# Choosing a fitting set: neon atom and water molecule

Density fitting replaces products of orbitals by sums of auxiliary Gaussians. On each atom, every angular momentum $L$ has its own series of exponents, with a constant ratio $\beta$ between neighbours. Suppose you want the exchange energy fitted to within $10^{-5}$ hartree, with as few functions as possible.

For a neon atom, the ratio is enough of a control. With Hartree–Fock orbitals in the cc-pVDZ basis, going from $\beta=2$ to $1.8$ cuts the exchange error from $2.4\times10^{-5}$ to $1.1\times10^{-6}$ hartree, and $\beta=1.5$ brings it to $2\times10^{-9}$. Here is water in the same orbital basis.

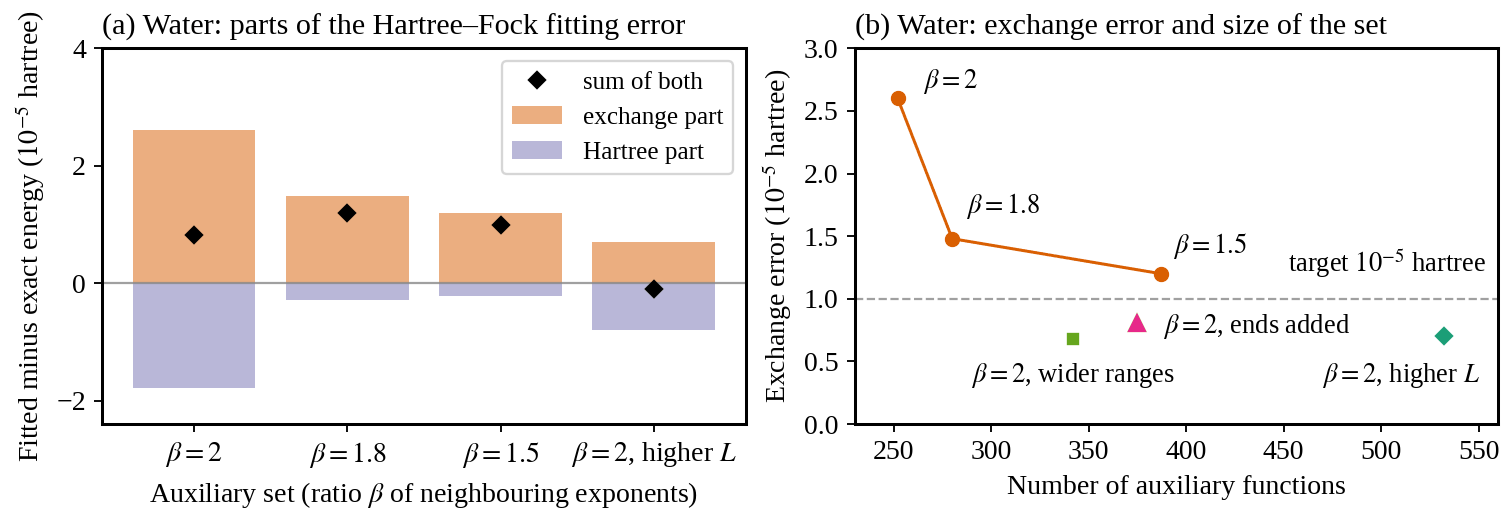

**What carries over.** The signs do. What the fit misses has a positive Coulomb self-repulsion, which makes the fitted Hartree energy too low and the fitted exchange energy too high, in atom and molecule alike. The two parts therefore cancel to some extent, so the black diamonds in panel (a) are poor guides. Rank the first three sets by their diamonds, then by the lengths of their bars: the set that wins the first ranking comes last in the second. Choose by the separate parts.

**What changes.** In panel (b), follow the orange line. Its first segment removes about $1.1\times10^{-5}$ hartree for some 30 extra functions; the second removes about $0.3\times10^{-5}$ for more than 100. Even if that second slope continued, closing the last $0.2\times10^{-5}$ to the dashed line would take about 75 functions more, or roughly 460 in all. Compare that with the position of the green square.

A smaller $\beta$ only packs exponents more densely inside existing ranges. In neon, the products of occupied $s$ and $p$ orbitals stop at $L=2$, where the ranges are well filled. In water, a product of orbitals on two atoms contains every $L$ when seen from either nucleus. The set stops at a finite $L$, and some of its high-$L$ ranges hold a single exponent, which no choice of $\beta$ can refine.

Both gaps matter, but they differ in price. The teal diamond adds two higher $L$ values per atom. The green square adds none: it stretches every range to cover at least 0.5 to 8 bohr$^{-2}$ and rebuilds the series. The two errors are nearly equal; the horizontal distance between the markers is the saving. Rebuilding also shifts the exponents, but the magenta triangle, which keeps the old ones and only adds more at the ends, meets the target too.

**The choice**

- **Neon, cc-pVDZ:** take $\beta=1.8$.
- **Water, cc-pVDZ:** keep $\beta=2$ and widen the ranges.
- **Water, cc-pVTZ:** keep $\beta=2$ as it is. The larger orbital basis itself widens the sparse ranges and adds higher $L$, and the error is already $1.1\times10^{-6}$ hartree.